# How does the Anand stress–strain curve scale, and where are its crossovers?

## Question

I want to model a SAC305 solder joint in tension at 25 °C and a strain rate of 0.001 s⁻¹. For constant temperature and plastic strain rate, my notes give the Anand curve as

$$\sigma=\sigma^*-\left[(\sigma^*-cs_0)^{1-a}+(a-1)\,c\,h_0\,(\sigma^*)^{-a}\,\varepsilon\right]^{1/(1-a)},\tag{1}$$

for $a>1$ and $s_0<s^*$, with $\sigma^*=cs^*$. I cannot tell from this which constant controls what. Which dimensionless groups matter, what are the limiting forms and their first corrections, and in which regime does my test lie? I have no fitted constants yet.

## Answer

Equation (1) rises from an initial stress to a saturation stress over one characteristic strain, with a shape set by $a$. Rate and temperature move the two stresses and the strain scale through a single combination.

### 1. Premises and the closed curve

Take homogeneous, monotonic uniaxial tension, with true stress $\sigma$ and logarithmic plastic strain $\varepsilon$. The absolute temperature $T$ and the plastic rate $\dot\varepsilon>0$ are constant. I read your rate as the plastic one; section 8 relates it to the total rate.

The Anand model has one internal variable, the deformation resistance $s$, which is a stress and starts at $s_0$. The model is defined by

$$\dot\varepsilon=Ae^{-Q/RT}\left[\sinh\frac{\xi\sigma}{s}\right]^{1/m},\qquad \frac{ds}{d\varepsilon}=h_0\left|1-\frac{s}{s^*}\right|^a\operatorname{sgn}\left(1-\frac{s}{s^*}\right),$$

$$s^*=\hat s\,Z^n,\qquad Z=\frac{\dot\varepsilon}{A}\,e^{Q/RT}.$$

Here $Q$ is an activation energy, $R$ the gas constant and $Z$ the dimensionless Zener–Hollomon parameter. The nine constants $A$, $Q/R$, $\xi$, $m$, $\hat s$, $n$, $h_0$, $a$ and $s_0$ are taken as positive and independent of rate and temperature, with $a>1$.

Inverting the flow rule gives

$$\sigma=cs,\qquad c=\frac{\operatorname{arsinh}Z^m}{\xi}.\tag{2}$$

Both $c$ and $s^*$ are constant during the test, so the stress starts at $\sigma_0=cs_0$. For $s_0<s^*$, the gap $\Delta=\sigma^*-\sigma$ obeys

$$\frac{d\Delta}{d\varepsilon}=-c\,h_0\,(\sigma^*)^{-a}\Delta^a.$$

Hence $\Delta^{1-a}$ grows linearly with strain, at the slope $(a-1)ch_0(\sigma^*)^{-a}$. Starting from $\Delta=\sigma^*-cs_0$ gives (1).

### 2. Dimensional analysis

The variables $\sigma,\varepsilon,\dot\varepsilon,T$ and the nine constants make thirteen quantities in three dimensions: stress, time and temperature. Buckingham's theorem leaves ten groups, which can be chosen as $\sigma/\hat s$, $\varepsilon$, $\dot\varepsilon/A$, $Q/RT$, $s_0/\hat s$, $h_0/\hat s$, $\xi$, $m$, $n$ and $a$. The equations merge three pairs of them:

$$\frac{\xi\sigma}{\hat s}=f\left(Z,\ \frac{h_0\varepsilon}{\hat s},\ \frac{s_0}{\hat s};\ m,n,a\right).$$

Two tests with equal $Z$ therefore give the same curve, and $\xi$ is a pure stress scale with no regimes of its own. Multiplying $\xi$, $\hat s$, $s_0$ and $h_0$ by a common factor leaves the stress unchanged, so such curves determine at most eight combinations of the nine constants.

At fixed $Z$ the reduction goes further. Define

$$b=a-1,\qquad r=\frac{s_0}{s^*},\qquad u_0=1-r,\qquad \varepsilon_c=\frac{s^*}{h_0u_0^{\,b}}.\tag{3}$$

With the scaled strain $x=\varepsilon/\varepsilon_c$ and the remaining fraction of the hardening $y=(\sigma^*-\sigma)/(\sigma^*-\sigma_0)$, the gap equation becomes $dy/dx=-y^a$ with $y(0)=1$. Its solution is (1) in scaled form:

$$y=(1+bx)^{-1/b},\qquad \sigma=\sigma^*-(\sigma^*-\sigma_0)\,y.\tag{4}$$

One curve thus carries four numbers: $\sigma_0$, $\sigma^*$, $\varepsilon_c$ and $a$. Its hardening modulus is

$$\theta=\frac{d\sigma}{d\varepsilon}=\theta_0\,y^a,\qquad \theta_0=c\,h_0u_0^a=\frac{\sigma^*-\sigma_0}{\varepsilon_c},$$

so $\varepsilon_c$ is the strain at which the initial tangent reaches $\sigma^*$.

### 3. A model solder at your conditions

The following round constants are assumed. Every number derived from them belongs to this model solder and is not a property of SAC305.

| Constant | Assumed value |
|---|---|
| $A$ | 10⁶ s⁻¹ |
| $Q/R$ | 9000 K |
| $\xi$ | 4 |
| $m$ | 0.25 |
| $\hat s$ | 40 MPa |
| $n$ | 0.02 |
| $h_0$ | 20000 MPa |
| $a$ | 1.5 |
| $s_0$ | 25 MPa |

At $T$ = 298.15 K and your rate, $Z$ = 1.29 × 10⁴, $c$ = 0.765 and $s^*$ = 48.3 MPa. Then $r$ = 0.517, which satisfies $s_0<s^*$. The stress rises from $\sigma_0$ = 19.1 MPa towards $\sigma^*$ = 37.0 MPa, with $\varepsilon_c$ = 0.00348 and $\theta_0$ = 5.13 GPa.

### 4. Small and large strain, or small and large $h_0$

Strain and $h_0$ enter (4) through their product in $x$, so they share their regimes.

**Small $x$.** Repeated use of $y'=-y^a$ gives $y''=ay^{2a-1}$ and $y'''=-a(2a-1)y^{3a-2}$. The Taylor series, convergent for $bx<1$, yields

$$\sigma-\sigma_0=\theta_0\varepsilon\left[1-\frac a2x+\frac{a(2a-1)}6x^2-\dots\right].\tag{5}$$

Since $y''>0$ and $y'''<0$, Taylor's theorem gives $x-ax^2/2\le1-y\le x$ for all $x\ge0$. Linear hardening therefore overestimates the stress gain by at most the fraction $ax/2$ of the linear value. A tolerance $\delta$ is guaranteed for $x\le2\delta/a$. For $\delta$ = 0.1, the model is linear in this sense up to $\varepsilon$ = 4.64 × 10⁻⁴.

**Large $x$.** Write $y=(bx)^{-1/b}[1+1/(bx)]^{-1/b}$ and expand for $bx>1$. The factor $u_0$ cancels from the prefactor:

$$\sigma^*-\sigma=\sigma^*\left(\frac{b\,h_0\varepsilon}{s^*}\right)^{-1/b}\left[1-\frac1{b^2x}+\frac{a}{2b^4x^2}-\dots\right].\tag{6}$$

Saturation follows a power law whose leading term has lost all memory of $s_0$. By convexity, the full bracket lies between $1-1/(b^2x)$ and $1$, so the tolerance $\delta$ is guaranteed for $x\ge1/(\delta b^2)$. In the model this means $\varepsilon\ge$ 0.139, where the remaining fraction $y$ is 0.23 percent.

**Crossover.** The logarithmic slope of the gap is

$$-\frac{d\ln y}{d\ln x}=\frac{x}{1+bx}.$$

It reaches half its limit $1/b$ at $x=1/b$, that is, at $\varepsilon_\times=\varepsilon_c/b$, which is 0.00696 in the model. Replacing $\varepsilon$ by $\varepsilon+\varepsilon_\times$ in the leading term of (6) restores the whole curve. A change of $s_0$ thus shifts the curve along the strain axis.

Inverting (4) gives the strain at which a fraction $y$ remains:

$$\varepsilon=\varepsilon_c\,\frac{y^{-b}-1}{b}.\tag{7}$$

The model needs strains of 0.00288, 0.0150 and 0.0626 for $y=1/2$, $1/10$ and $1/100$.

### 5. The hardening exponent

Compare different exponents at fixed $x$, starting from $\ln y=-\ln(1+bx)/b$.

**$a$ close to 1.** For $bx<1$,

$$\ln y=-x+\frac{bx^2}{2}-\frac{b^2x^3}{3}+\dots$$

The limit is exponential saturation, $y=e^{-x}$, with a first relative correction $bx^2/2$. For $b\ll1$ there are three separate scales. The exponential loses its accuracy at $x\sim b^{-1/2}$, the logarithmic slope levels off at $x\sim b^{-1}$, and the leading term of (6) becomes accurate beyond $x\sim b^{-2}$.

Because $\ln(1+bx)\le bx$, every curve with $a>1$ saturates more slowly than the exponential. With the model's $\varepsilon_c$, the exponential would reach $y=1/100$ at a strain of 0.0160, against 0.0626 from (7).

The stress (4) of the model solder, with $a$ = 1.5, is plotted against plastic strain on a logarithmic axis at 25 °C and 0.001 s⁻¹, together with the exponential limit for the same $\sigma_0$, $\sigma^*$ and $\varepsilon_c$ and the initial tangent, cut off where it reaches $\sigma^*$. The three agree at small strain and separate well before $\varepsilon_c$ = 0.00348. Beyond the crossover $\varepsilon_\times$ = 0.00696, the exponential quickly settles at $\sigma^*$ = 37.0 MPa, while (4) closes the remaining gap more slowly, tending to the power law (6).

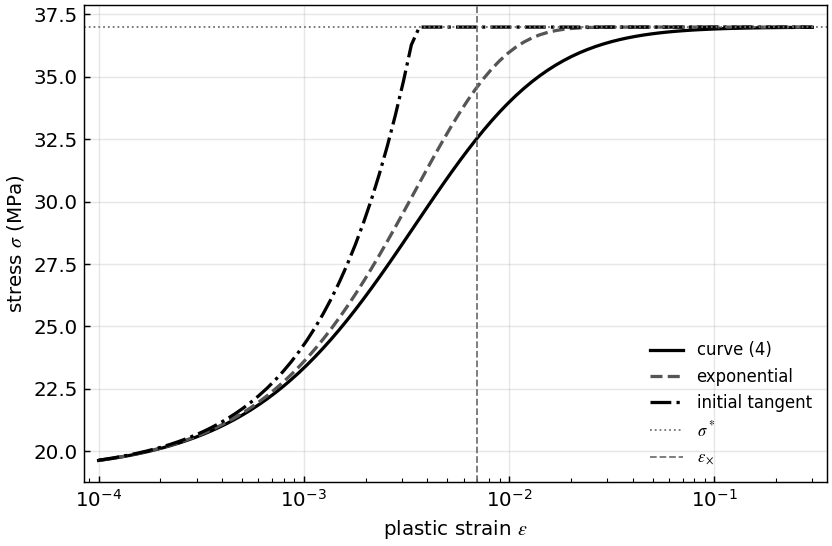

**Large $a$.** Now $L=\ln(1+bx)/b$ is small, and

$$1-y=L-\tfrac12L^2+\dots$$

The hardening is logarithmic in strain as long as $L\ll1$.

**The boundary $a=2$.** The plastic work per volume is $W=\int\sigma\,d\varepsilon$. Substituting $dx=-y^{-a}dy$ gives its deficit relative to flow at the constant stress $\sigma^*$:

$$\sigma^*\varepsilon-W=(\sigma^*-\sigma_0)\,\varepsilon_c\,\frac{1-y^{2-a}}{2-a}.$$

For $a<2$ the last factor tends to $1/(2-a)$. At $a=2$ it becomes $\ln(1+x)$, and for $a>2$ it grows as $x^{(a-2)/(a-1)}$. The model lies on the convergent side, with a limiting deficit of 0.124 MJ/m³.

### 6. The initial resistance

**Soft start, $r\to0$.** Equation (3) gives

$$\varepsilon_c=\frac{s^*}{h_0}\,(1+br+\dots),$$

so the strain scale reduces to $s^*/h_0$, which is 0.00242 in the model.

**Start near saturation, $u_0\to0$.** The available hardening $\sigma^*u_0$ vanishes while $\varepsilon_c$ diverges as $u_0^{-b}$. Any fixed strain then falls in regime (5):

$$\sigma-\sigma_0=c\,h_0u_0^a\,\varepsilon\left[1-\frac a2\,\frac{h_0\varepsilon}{s^*}\,u_0^{\,b}+\dots\right].$$

**Crossover.** Vary $s^*$ at fixed $s_0$ and $h_0$, as a change of rate does. Then

$$\frac{d\ln\varepsilon_c}{d\ln s^*}=1-\frac{br}{1-r},$$

and $\varepsilon_c$ has its minimum at $r=1/a$. The model has $r<1/a$, so its strain scale grows with rate, with the local exponent $d\ln\varepsilon_c/d\ln\dot\varepsilon$ = 0.00929.

**End of the hardening range.** The condition $s_0<s^*$ is equivalent to $Z>Z_0=(s_0/\hat s)^{1/n}$. At your temperature, the model reaches $Z_0$ at a rate of 4.8 × 10⁻¹⁸ s⁻¹. At $Z_0$ the stress is constant. Below it the sign function reverses the evolution of $s$, and (4) describes softening, with $|u_0|$ replacing $u_0$ in $\varepsilon_c$.

### 7. Rate and temperature

Put $w=Z^m$, so that $\sigma^*=(\hat s/\xi)Z^n\operatorname{arsinh}w$. The expansions of the inverse hyperbolic sine give

$$\sigma^*=\frac{\hat s}{\xi}\,Z^{m+n}\left(1-\frac{w^2}{6}+\dots\right),\qquad w\ll1,$$

$$\sigma^*=\frac{\hat s}{\xi}\,Z^{n}\left(\ln2w+\frac1{4w^2}+\dots\right),\qquad w\gg1.$$

The first is power-law creep, $\dot\varepsilon\propto(\sigma^*)^{1/(m+n)}$. In the second, $c$ is linear in $\ln Z$ to leading order.

The crossover $w=1$ lies at $Z=1$. At your temperature this is the rate $Ae^{-Q/RT}$ = 7.77 × 10⁻⁸ s⁻¹. At your rate it is the temperature $Q/[R\ln(A/\dot\varepsilon)]$ = 434 K. The model has $w$ = 10.7 and is on the logarithmic side. The leading logarithmic term gives 36.96 MPa, against the full 36.99 MPa.

**The exponents $m$ and $n$.** These act through $m\ln Z$ and $n\ln Z$, here 2.37 and 0.189. When these products are small in magnitude,

$$\xi c=\operatorname{arsinh}1+\frac{m\ln Z}{\sqrt2}+\dots,\qquad s^*=\hat s\,(1+n\ln Z+\dots).$$

Large $|m\ln Z|$ selects one of the two branches above, and large positive $n\ln Z$ leads to the soft start of section 6. In the limit $n\to0$, curves at different rates differ by the factor $c$ alone.

**Rate sensitivity.** Define $M=\partial\ln\sigma/\partial\ln\dot\varepsilon$ at fixed $\varepsilon$ and $T$. Equation (2) splits it into a flow part and a hardening part:

$$M=m\,g+nK,\qquad g=\frac{w}{\sqrt{1+w^2}\,\operatorname{arsinh}w},\qquad K=\frac{\partial\ln s}{\partial\ln s^*}.$$

For small $w$, $g=1-w^2/3+\dots$, and for large $w$, $g\simeq1/\ln2w$.

To find $K$, write $s=s^*(1-u)$ with $u=u_0y$, so that $u^{-b}=u_0^{-b}+bh_0\varepsilon/s^*$. Differentiating with $\partial u_0/\partial\ln s^*=r$ gives $\partial u/\partial\ln s^*=y^a(r+u_0x)$, and therefore

$$K=1-\frac{y^a\,(r+u_0x)}{1-u_0y}.$$

This starts as $K\simeq ax$ and ends as $K\simeq1-u_0y/b$. The sensitivity thus goes from $mg$ = 0.0813 at the start of flow to $mg+n$ = 0.101 at saturation. Its saturated value in the power-law limit is $m+n$ = 0.27.

Temperature acts through the same $Z$, so at fixed strain and rate

$$\frac{\partial\ln\sigma}{\partial T}=-\frac{Q}{RT^2}\,M.$$

At your conditions, the model's saturation stress falls by 0.379 MPa per kelvin.

The table collects the model curve. Its asymptotic column keeps two terms in the bracket of (5) or (6). By the inequalities of section 4, these give a lower and an upper bound on the stress, respectively.

| $\varepsilon$ | $x$ | $\sigma$ from (4), MPa | Asymptotic form, MPa | $M$ |
|---|---|---|---|---|
| 0.0005 | 0.144 | 21.45 | 21.42 from (5) | 0.0849 |
| 0.002 | 0.575 | 26.22 | 24.97 from (5) | 0.0908 |
| 0.01 | 2.88 | 33.98 | – | 0.0984 |
| 0.05 | 14.4 | 36.72 | 36.74 from (6) | 0.101 |

### 8. Plastic rate and total rate

Add a small linear elastic strain with Young's modulus $E$, so that $\varepsilon_{\rm tot}=\varepsilon+\sigma/E$. Along the curve (4),

$$\frac{\dot\varepsilon_{\rm tot}}{\dot\varepsilon}=1+\frac{\theta_0}{E}\,y^a.$$

Elasticity therefore brings one more group, $\theta_0/E$, which is the largest fractional excess of the total rate over the plastic rate. For a tolerance $\eta<\theta_0/E$, the excess drops to $\eta$ at

$$\varepsilon=\frac{\varepsilon_c}{b}\left[\left(\frac{\theta_0}{\eta E}\right)^{b/a}-1\right].$$

With an assumed $E$ = 40 GPa, holding the model's plastic rate constant requires a total rate that is initially 12.8 percent higher. The excess is below $\eta$ = 0.01 for plastic strains beyond 0.00933, and it decays as $\varepsilon^{-a/(a-1)}$ at large strain.